Threshold spread from random dopant fluctuations

1. Conventions and premises

The device is a planar n-channel MOS transistor on p-type silicon. Depth x is measured from the oxide interface (x = 0) into the silicon. The gate has width W, length L and area A = W L. The oxide has thickness tox and permittivity εox, so its capacitance per unit area is Cox = εox/tox. The silicon permittivity is ε, and q > 0 is the elementary charge. The potential ψ is zero in the neutral bulk. Source and body are at the same potential.

P1. Charge sheets. Each ionised acceptor carries −q, and this charge is spread evenly over the gate area at the depth of the acceptor. The electrostatics then depends on x alone.

P2. Depletion. Between the interface and an edge at depth d, the acceptors are the sole charge in the silicon. Beyond d the silicon is neutral, with ψ = 0 and ψ′ = 0. A sheet that lies at the edge may be uncovered in part; it then counts with the uncovered fraction of its charge.

P3. Threshold. VT is the gate voltage at which the surface potential ψ(0) reaches a fixed value ψs. Electron charge in the channel is left out at this point. The flat-band voltage VFB and ψs have the same values in all devices, and charge in the oxide is contained in VFB.

P4. Poisson dopants. The numbers of acceptors in disjoint volumes are independent. The number in a volume V is Poisson distributed with mean Na V, where the density Na is uniform. The doped region continues below the depletion edge.

The aim is the standard deviation σ_VT over devices of the same design.

2. Electrostatics of one device

Let the acceptors under the gate lie at depths x_i. By P1 their density, averaged over the gate area, is

  N(x) = (1/A) Σ_i δ(x − x_i).

The charge density is −qN, so Poisson's equation reads

  ψ″(x) = q N(x)/ε, for 0 < x < d.

Integrate from x to d and use ψ′(d) = 0:

  −ψ′(x) = (q/ε) ∫_x^d N(s) ds.

Integrate once more from 0 to d and use ψ(d) = 0:

  ψ(0) = (q/ε) ∫_0^d dx ∫_x^d N(s) ds.

The double integral covers the region 0 < x < s < d. Doing the x integral first gives a factor s, hence

  ψ(0) = (q/ε) ∫_0^d s N(s) ds.

The surface potential is thus set by the first moment of the dopant profile. A deep acceptor bends the bands more than a shallow one.

The magnitude of the depletion charge per unit area is

  Q = q ∫_0^d N(x) dx.

By Gauss's law the displacement at the interface equals Q and points from the gate into the silicon. The voltage across the oxide is therefore Q tox/εox = Q/Cox, beyond the part already contained in VFB. Adding the voltages from gate to bulk gives

  VT = VFB + ψs + Q/Cox.  (1)

By P3 the first two terms do not vary. The spread of VT is the spread of Q/Cox, where Q is taken at the edge d that satisfies ψ(0) = ψs.

The nominal device has N(x) = Na. Its edge Wd follows from

  ψs = q Na Wd²/(2ε), so Wd = √(2 ε ψs/(q Na)),  (2)

and its depletion charge is q Na Wd.

3. Depletion charge at fixed surface potential

In a device with random dopants the edge d differs from Wd. Both devices reach the same ψs, so their first moments agree:

  ∫_0^d x N(x) dx = εψs/q = Na Wd²/2.  (3)

Divide (3) by Wd and subtract it from Q/q = ∫_0^d N dx:

  Q/q − Na Wd/2 = ∫_0^d (1 − x/Wd) N(x) dx.

Split the integral at the nominal edge Wd:

  Q/q = Na Wd/2 + ∫_0^Wd (1 − x/Wd) N(x) dx − r,  (4)

  r = ∫_Wd^d (x/Wd − 1) N(x) dx.

Equation (4) is an identity; no term has been dropped. It holds for smooth profiles and for sheets alike.

The remainder r is never negative. If d > Wd, the factor x/Wd − 1 is positive between the limits. If d < Wd, reversing the limits gives r = ∫_d^Wd (1 − x/Wd) N dx, whose integrand is again non-negative.

The remainder is also of second order in the edge displacement. The strip between Wd and d has a width |d − Wd|, and the factor in the integrand vanishes at Wd and grows to |d − Wd|/Wd at d. Dropping r therefore keeps all terms of first order in the dopant fluctuation. Section 7 estimates what is lost.

4. Weight of a single dopant

Define the scaled depth u_i = x_i/Wd and the quantities

  M = Na A Wd, the mean number of acceptors in the nominal depletion box,
  v = q/(A Cox), the voltage that one elementary charge on the gate drops across the oxide,
  S = Σ (1 − u_i), summed over the acceptors with 0 < u_i < 1.

Multiplying (4) by q/Cox and inserting it in (1) gives

  VT = VFB + ψs + v (M/2 + S − A r).  (5)

To first order, one acceptor at depth x thus raises the threshold by

  v (1 − x/Wd).  (6)

The weight has a direct reading. An added acceptor at x calls for one more charge q on the gate. It also raises the first moment by x/A. To hold ψs, the edge retreats and covers charge near Wd. Covering a fraction x/Wd of one acceptor there lowers the moment by the same x/A. The net charge added is q(1 − x/Wd). An acceptor at the interface counts in full, and one at the nominal edge does not count.

Check with a uniform change of doping. From (1) and (2), the nominal threshold is VFB + ψs + √(2 ε q Na ψs)/Cox. Its derivative with respect to Na at fixed ψs is

  ∂VT/∂Na = (1/Cox) √(2 ε q ψs/Na)/2 = q Wd/(2 Cox).

From (6), a uniform density change δNa adds A δNa dx acceptors in each layer dx, so

  δVT = v A δNa ∫_0^Wd (1 − x/Wd) dx = q Wd δNa/(2 Cox).

The two agree.

5. Statistics of the weighted sum

Cut the depletion box into J layers of equal thickness. By P4 the layer counts n_j are independent and Poisson distributed with mean μ = M/J. For one such count,

  E[exp(s n)] = Σ_n e^(−μ) (μ e^s)^n/n! = exp[μ(e^s − 1)].

Let u_j be the scaled depth at the middle of layer j and S_J = Σ_j (1 − u_j) n_j. Within a layer the weight 1 − u differs from 1 − u_j by less than 1/J. The difference between S and S_J is thus at most the total count divided by J, which tends to zero as J grows.

Independence turns the mean of the exponential into a product over layers, and its logarithm into a sum:

  ln E[exp(t S_J)] = Σ_j (M/J) [e^(t(1 − u_j)) − 1].

As J → ∞ the sum becomes an integral over u:

  ln E[exp(t S)] = M ∫_0^1 [e^(t(1 − u)) − 1] du
         = M [(e^t − 1)/t − 1]
         = M Σ_(k≥1) t^k/(k + 1)!.  (7)

The cumulant κ_k is the coefficient of t^k/k! in this series, so

  κ_k = M k!/(k + 1)! = M/(k + 1).

The first cumulant is the mean and the second is the variance:

  E[S] = M/2, Var[S] = M/3.  (8)

The factor 1/3 is the integral of the squared weight, ∫_0^1 (1 − u)² du. With r dropped, the mean of (5) is VFB + ψs + vM = VFB + ψs + q Na Wd/Cox, which is the nominal threshold.

6. Result

With r dropped, (5) and (8) give σ_VT = v √(M/3). Insert v and M:

  σ_VT = [q/(A Cox)] √(Na A Wd/3),

and with A = W L,

  σ_VT = (q/Cox) √(Na Wd/(3 W L)).  (9)

This holds under P1 to P4 to first order in the dopant fluctuation.

Dependence on doping. Wd itself depends on Na. From (2), q² Na Wd = √(2 ε ψs q³ Na). Hence

  σ_VT = (2 ε ψs q³ Na)^(1/4)/[Cox √(3 W L)].

At fixed ψs, a sixteenfold rise in Na doubles the spread. At fixed ψs and Na, the spread is proportional to the oxide thickness, since 1/Cox = tox/εox.

Share of the layers. The acceptors between the interface and a scaled depth f contribute to the variance the fraction

  ∫_0^f (1 − u)² du / ∫_0^1 (1 − u)² du = 1 − (1 − f)³.

For f = 1/2 this is 7/8. The upper half of the depletion layer holds half of the dopants on average and supplies seven eighths of the variance.

Number and placement as variance components. Let n be the number of acceptors in the nominal depletion box. For a Poisson process of uniform density, the depths at given n are independent and uniform. The weight 1 − u is then uniform between 0 and 1, with mean 1/2 and variance 1/12. Therefore

  E[S | n] = n/2, Var[S | n] = n/12.

The law of total variance splits the spread into two parts:

  Var[S] = Var(n/2) + E(n/12) = M/4 + M/12 = M/3.

Three quarters of the variance come from the number of dopants and one quarter from their depths. If the number in the box were the same in all devices, with depths still independent and uniform, the standard deviation would fall to one half of (9).

Role of the moving edge. If the edge were held at Wd, each acceptor in the box would count with weight 1, and the variance of the charge count would be M. The condition of fixed surface potential thus lowers the standard deviation by a factor √3.

7. Estimate of the dropped term

The edge displacement follows from (3). Split its left side at Wd and, in the strip between Wd and d, replace x by Wd and N by Na:

  ∫_0^Wd x N dx + Na Wd (d − Wd) = Na Wd²/2.

With T = Σ u_i over the acceptors in the nominal box, the integral equals Wd T/A. Dividing by Na Wd² gives

  (d − Wd)/Wd = −(T − M/2)/M.

The steps of section 5, with weight u in place of 1 − u, give E[T] = M/2 and Var[T] = M ∫_0^1 u² du = M/3. The mean square of the relative edge displacement is therefore 1/(3M).

With N again replaced by Na in the strip,

  A r = A Na (d − Wd)²/(2 Wd) = (M/2) [(d − Wd)/Wd]².

Its mean is (M/2) · 1/(3M) = 1/6. At this order the dropped term lowers the mean threshold by

  v/6,  (10)

one sixth of the voltage that belongs to a single elementary charge. Relative to σ_VT = v√(M/3) this is

  (v/6)/σ_VT = 1/(2√(3M)),

which tends to zero as M grows.

8. Area, matching and yield

Area. Divide the gate area into k equal parts that do not overlap. S is the sum of the k part sums, while v is 1/k of its value for one part. The first-order threshold shift of the whole is thus the mean of the k shifts that the parts would show as separate devices. The shifts are independent by P4, so the variance falls as 1/k. This is the factor 1/(W L) in (9).

Matched pairs. Two devices of the same design with separate depletion boxes have independent shifts. The variance of their threshold difference is the sum of the two variances, and its standard deviation is √2 σ_VT.

Separation from other sources. Suppose that a further threshold variation, independent of the dopants, has a variance σ0² that does not depend on area. The total variance is then

  σ_tot² = σ0² + B/A, B = q² Na Wd/(3 Cox²).

Total variances s1² and s2² at two different areas A1 and A2 give the dopant coefficient free of σ0:

  B = (s1² − s2²)/(1/A1 − 1/A2).

Normal limit. Let Z = (S − M/2)/√(M/3), and set a = t√(3/M). From (7),

  ln E[exp(t Z)] = M Σ_(k≥2) a^k/(k + 1)!.

The term with k = 2 is M a²/6 = t²/2. The remaining terms together are at most M |a|³ e^|a| in magnitude. This bound falls as 1/√M at fixed t and tends to zero. The logarithm tends to t²/2, which belongs to the standard normal distribution. By the continuity theorem for moment generating functions, Z becomes standard normal as M → ∞.

Yield. Now take the threshold as normal with the standard deviation (9), and let the specification window extend by Δ to either side of the mean. A device falls outside with probability

  p = erfc[Δ/(√2 σ_VT)].  (11)

For m devices with separate depletion boxes, the probability that all lie inside the window is

  Y = (1 − p)^m.  (12)

The area that a required p demands follows by inversion. Let z solve erfc(z/√2) = p. Then Δ = z σ_VT, and with σ_VT² = B/A,

  A = B z²/Δ².

Halving the window at the same p requires four times the gate area.

9. Numerical illustration

Take a boron-doped planar silicon NMOS transistor at 300 K with an oxide of 2 nm. The design has Na = 10¹⁸ cm⁻³, W = 100 nm and L = 50 nm. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute). The relative permittivity of the oxide, 3.9, and the surface potential at threshold, ψs = 0.95 V, are assumed model parameters. The spreads and yields below are therefore those of the model.

Step 1. Equation (2) gives the nominal depletion depth

  Wd = 35.1 nm.

Step 2. The nominal depletion box holds on average

  M = Na W L Wd = 175 acceptors.

Step 3. One elementary charge on the gate corresponds to

  v = q tox/(εox W L) = 1.86 mV.

Step 4. Equation (9) gives the threshold spread

  σ_VT = v √(M/3) = 14.2 mV.

Of this, the number of dopants alone gives v√(M/4) = 12.3 mV and their placement alone gives v√(M/12) = 7.09 mV. The two add in squares. The estimate (10) puts the second-order shift of the mean at −0.309 mV, smaller in magnitude than σ_VT by the factor 45.9.

Step 5. For a matched pair, the threshold difference has a standard deviation of 20.1 mV.

Step 6. Let the window be ±40 mV around the mean, which is 2.82 standard deviations to either side. In the normal model, (11) gives

  p = 0.480 %.

For a block of 100 such transistors, (12) gives the parametric yield

  Y = 61.8 %.

The plot below shows the yield (12) against the gate width W for a single transistor and for blocks of 100 and 10000 transistors, with L = 50 nm, tox = 2 nm, Na = 10¹⁸ cm⁻³, ψs = 0.95 V and the window of ±40 mV held fixed. The larger the block, the wider the gate at which its yield rises. At the design width a single transistor almost always lies inside the window, while the largest block almost never does.

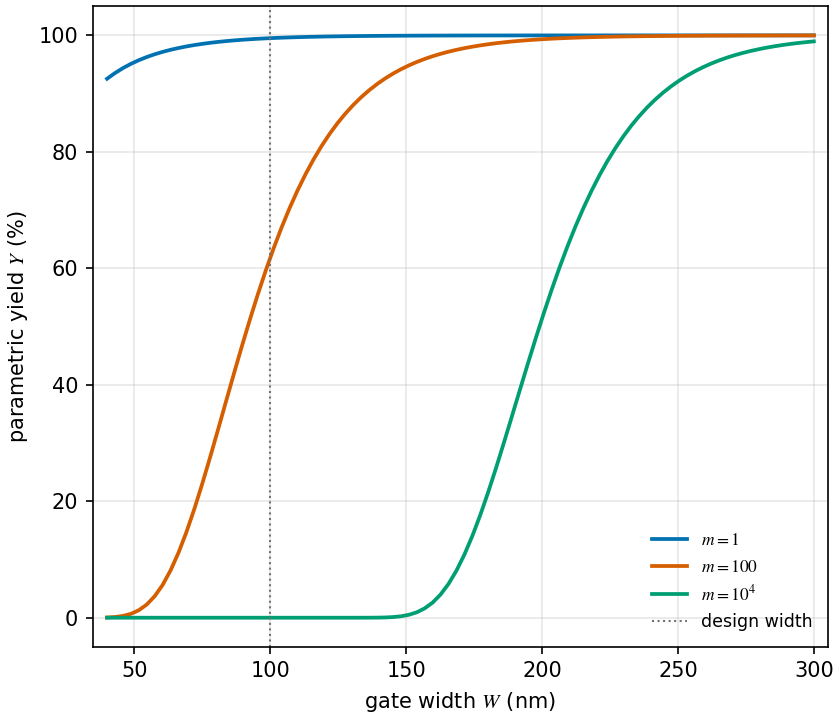

